# Interstate coupling constant from the curvature of the squared adiabatic gap

## Statement

**Model.** A point defect sits on an inversion-symmetric site of a crystalline memory oxide. Two nondegenerate electronic states, 1 and 2, have opposite parity and real wavefunctions. Displacement modes $Q_j$ of odd parity couple them; one mode $q$ of even parity tunes their energies. Spin-orbit coupling and all other electronic states are left out.

**Conventions.** All coordinates are dimensionless. For an odd mode with displacement $x$, force constant $k$ and effective mass $M$,

$$Q=\frac{x}{\ell},\qquad \ell^2=\frac{\hbar}{\sqrt{kM}},\qquad w=\hbar\sqrt{k/M}=k\ell^2 .$$

The reference geometry is $q=0$, $Q_j=0$. The gap there is $2\Delta$, so $\Delta>0$ is half the gap. Energies are counted from the mean of the two state energies at that geometry. To first order in the vibronic coupling, the diabatic potential matrix is

$$\mathbf W=U\,\mathbf 1+\begin{pmatrix}-\Delta+\kappa_1 q & \sum_j\lambda_jQ_j\\ \sum_j\lambda_jQ_j & \Delta+\kappa_2 q\end{pmatrix},\qquad U=\tfrac12 w_tq^2+\tfrac12\sum_j w_jQ_j^2 .$$

Its eigenvalues $V_-\le V_+$ are the adiabatic surfaces.

**Result.** With $\Delta(q)=\Delta+\tfrac12(\kappa_2-\kappa_1)q$, the squared gap is

$$G\equiv(V_+-V_-)^2=4\Delta(q)^2+4\Big(\sum_j\lambda_jQ_j\Big)^2 .$$

Hence

$$\lambda_i\lambda_j=\frac18\,\frac{\partial^2G}{\partial Q_i\,\partial Q_j},\qquad \lambda_j^2=\frac18\,\frac{\partial^2G}{\partial Q_j^2}.$$

At $Q_j=0$ and $\Delta(q)>0$ the adiabatic curvatures are

$$\frac{\partial^2V_\pm}{\partial Q_j^2}=w_j\pm\frac{\lambda_j^2}{\Delta(q)} .$$

At the reference geometry the adiabatic gradients along $q$ are $\kappa_1$ on $V_-$ and $\kappa_2$ on $V_+$. The squared gap yields the magnitudes and relative signs of the nonzero $\lambda_j$. Their common sign is a convention, because it reverses with the sign of one electronic wavefunction.

## Question

Consider one odd mode, with the index $j$ dropped. The assumed parameters of the model defect are $w$ = 50 meV, $\Delta$ = 0.4 eV, $\lambda$ = 0.1 eV, $\kappa_1$ = 0.06 eV and $\kappa_2$ = −0.04 eV. Let $\lambda_r$ be the positive constant read from the curvature at $Q=0$,

$$\lambda_r^2=\frac18\,\frac{\partial^2G}{\partial Q^2}\bigg|_{Q=0}.$$

How do $\lambda_r$ and the two adiabatic curvatures respond to each of changes A to D, made one at a time from the reference model? How does the value of $\lambda$ obtained from a finite step respond to change E?

- **A.** The even coordinate is moved to $q$ = 3 and held there.
- **B.** The constant $\lambda$ is multiplied by 1.5.
- **C.** The effective mass of the odd mode is multiplied by 1.2, while $k$, $\Delta$ and the coupling force $f=\lambda/\ell$ stay fixed.
- **D.** The diabatic curvatures along $Q$ become unequal: $w-g/2$ in state 1 and $w+g/2$ in state 2, with an assumed $g$ = 10 meV.
- **E.** The second derivative is replaced by a difference between $Q=0$ and a finite $Q$, and this step is doubled from 2 to 4.

## Prediction by reasoning

**A. Smaller gap.** Since $\kappa_2<\kappa_1$, a positive $q$ brings the states together. The coordinate $q$ enters $G$ in a term free of $Q$, so $\lambda_r$ stays the same. The curvature shift $\lambda^2/\Delta(q)$ grows as the gap closes. The lower surface softens and the upper one stiffens by the same amount.

**B. Stronger coupling.** The constant $\lambda_r$ rises in proportion to $\lambda$, and the curvature of $G$ rises as $\lambda^2$. The lower surface softens and the upper one stiffens. The lower curvature changes sign once $\lambda^2>w\Delta$.

**C. Heavier mode.** As functions of the displacement $x$, the surfaces do not change. The length $\ell$ shrinks, however, and a second derivative with respect to $Q$ equals $\ell^2$ times that with respect to $x$. Both adiabatic curvatures and the curvature of $G$ therefore fall as $M^{-1/2}$, and $\lambda_r$ falls as $M^{-1/4}$. No curvature changes sign.

**D. Unequal diabatic curvatures.** For $g>0$ the diabatic energies move apart along $Q$ even without coupling. The squared gap counts this widening as coupling, so $\lambda_r$ exceeds $\lambda$. The lower surface softens and the upper one stiffens.

**E. Longer step.** Along $Q$, the squared gap is a parabola. Its difference quotient gives the same $\lambda$ for every nonzero step. The gap itself is a hyperbola whose slope levels off, so a quotient formed from the unsquared gap gives a smaller constant as the step grows.

## Prediction by calculation

| Case | $\partial^2G/\partial Q^2$ (eV²) | $\lambda_r$ (meV) | Lower curvature (meV) | Upper curvature (meV) |
|---|---:|---:|---:|---:|
| Reference | 0.0800 | 100 | 25.0 | 75.0 |
| A | 0.0800 | 100 | 10.0 | 90.0 |
| B | 0.180 | 150 | −6.25 | 106 |
| C | 0.0730 | 95.5 | 22.8 | 68.5 |
| D | 0.0960 | 110 | 20.0 | 80.0 |

**A.** The half-gap falls to 0.250 eV, which multiplies the curvature shift by 1.60. The lower curvature is still positive. It reaches zero when $\Delta(q)=\lambda^2/w$, that is, at

$$q_c=\frac{2(\Delta-\lambda^2/w)}{\kappa_1-\kappa_2},$$

which equals 4.00 here. At $q_\times=2\Delta/(\kappa_1-\kappa_2)$, equal to 8.00, and $Q=0$, the surfaces meet in a conical intersection. The curvature of $G$ along $Q$ is still $8\lambda^2$ there.

The curvature shift $\lambda^2/\Delta(q)$ climbs ever more steeply with $q$ and reaches $w$ at $q_c$, where the lower curvature vanishes, while $\lambda_r$ stays level. The three quantities are plotted against the even coordinate at $Q=0$, with $w$ = 50 meV, $\Delta$ = 0.4 eV, $\lambda$ = 0.1 eV, $\kappa_1$ = 0.06 eV and $\kappa_2$ = −0.04 eV held fixed.

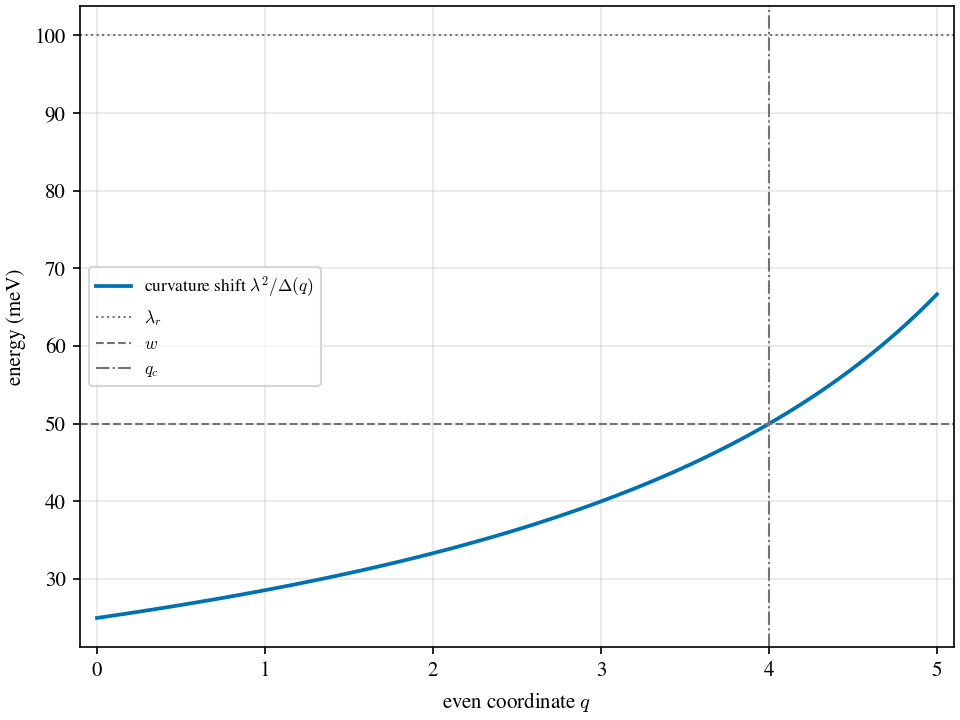

**B.** The new coupling lies above the threshold $\sqrt{w\Delta}$ = 141 meV, so the lower curvature is negative. With $\lambda$ now denoting the enlarged constant, the lower surface has two minima at

$$Q_0=\pm\sqrt{\frac{\lambda^2}{w^2}-\frac{\Delta^2}{\lambda^2}},\qquad E_s=\frac{(\lambda^2/w-\Delta)^2}{2\lambda^2/w}.$$

Here $E_s$ is their depth below the point $Q=0$. The values are $|Q_0|$ = 1.37 and $E_s$ = 2.78 meV.

**C.** The two adiabatic curvatures and the curvature of $G$ are multiplied by 0.913, and $\lambda_r$ by 0.955. The ratio $\lambda^2/(w\Delta)$, which decides the sign of the lower curvature, is unchanged.

**D.** The reading obeys

$$\lambda_r^2=\lambda^2+\tfrac12\Delta g ,$$

and it exceeds $\lambda$ by the factor 1.10. A second reading at another $q$ separates the two contributions, provided that $\lambda$ and $g$ do not depend on $q$:

$$\lambda^2=\frac{\Delta\,\lambda_r^2(q)-\Delta(q)\,\lambda_r^2(0)}{\Delta-\Delta(q)} .$$

At the position used in change A the second reading is $\lambda_r(q)$ = 106 meV. Together with the value in row D, it returns $\lambda$ = 100 meV.

**E.** The squared gap returns 100 meV for both steps. The unsquared gap, evaluated with

$$\lambda_u^2=\frac{\Delta\,[(V_+-V_-)_Q-2\Delta]}{Q^2},$$

gives 97.2 meV for the shorter step and 91.0 meV for the longer one.

## Proof

**Squared gap.** A real symmetric matrix with diagonal elements $a,b$ and off-diagonal element $c$ has the eigenvalues

$$\tfrac12(a+b)\pm\tfrac12\sqrt{(a-b)^2+4c^2}.$$

The common term $U$ cancels from their difference. Inserting $b-a=2\Delta(q)$ and $c=\sum_j\lambda_jQ_j$ gives $G$. Differentiation with respect to $Q_i$ and $Q_j$ gives $8\lambda_i\lambda_j$.

**Adiabatic curvatures.** For one odd mode, write $s=\sqrt{\Delta(q)^2+\lambda^2Q^2}$. Then

$$V_\pm=U+\tfrac12(\kappa_1+\kappa_2)q\pm s,\qquad \frac{\partial^2s}{\partial Q^2}=\frac{\lambda^2\Delta(q)^2}{s^3}.$$

At $Q=0$ and $\Delta(q)>0$, $s=\Delta(q)$, and the second derivative is $\lambda^2/\Delta(q)$. With several odd modes, setting all but one to zero gives the same expression for each mode.

**Gradients.** At $Q_j=0$ the matrix is diagonal. Near $q=0$ its lower eigenvalue is $-\Delta+\kappa_1q+\tfrac12w_tq^2$ and its upper one is $\Delta+\kappa_2q+\tfrac12w_tq^2$. Their slopes at $q=0$ are $\kappa_1$ and $\kappa_2$.

**Minima in B.** At $q=0$,

$$\frac{\partial V_-}{\partial Q}=Q\left(w-\frac{\lambda^2}{s}\right).$$

Besides $Q=0$, this vanishes where $s=\lambda^2/w$, which requires $\lambda^2/w>\Delta$ for nonzero $Q$. Solving $s^2=\Delta^2+\lambda^2Q^2$ for $Q$ gives $Q_0$. For positive $Q$ the slope is negative below $|Q_0|$ and positive above it, and $V_-$ is even in $Q$, so both points are minima. There

$$V_-=-\frac{\lambda^2}{2w}-\frac{w\Delta^2}{2\lambda^2}.$$

Subtracting this from $V_-(0)=-\Delta$ gives $E_s$.

**Mass scaling in C.** From $\lambda=f\ell$ and $w=k\ell^2$ follows $\lambda^2/w=f^2/k$, which contains no mass. Both $\lambda^2$ and $w$ are proportional to $\ell^2$, hence to $M^{-1/2}$.

**Unequal curvatures in D.** The diabatic difference at $q=0$ is $2\Delta+\tfrac12gQ^2$. Therefore

$$G=\left(2\Delta+\tfrac12gQ^2\right)^2+4\lambda^2Q^2,\qquad \frac{\partial^2G}{\partial Q^2}\bigg|_{Q=0}=8\lambda^2+4\Delta g .$$

Division by 8 gives $\lambda_r^2$. The adiabatic curvatures are $w\pm(g/2+\lambda^2/\Delta)=w\pm\lambda_r^2/\Delta$. At a single $q$ they contain the same combination of $\lambda$ and $g$ as the squared gap. At another $q$, $\Delta$ is replaced by $\Delta(q)$, and eliminating $g$ from the two readings gives the separation formula.

**Finite steps in E.** At $q=0$, $[G(Q)-G(0)]/(4Q^2)=\lambda^2$ for every $Q\ne0$. For the unsquared gap, $s-\Delta=\lambda^2Q^2/(s+\Delta)$ gives

$$\lambda_u^2=\lambda^2\,\frac{2\Delta}{\Delta+s}.$$

This is below $\lambda^2$ for $Q\ne0$ and $\lambda\ne0$, and it decreases as $|Q|$ grows because $s$ increases.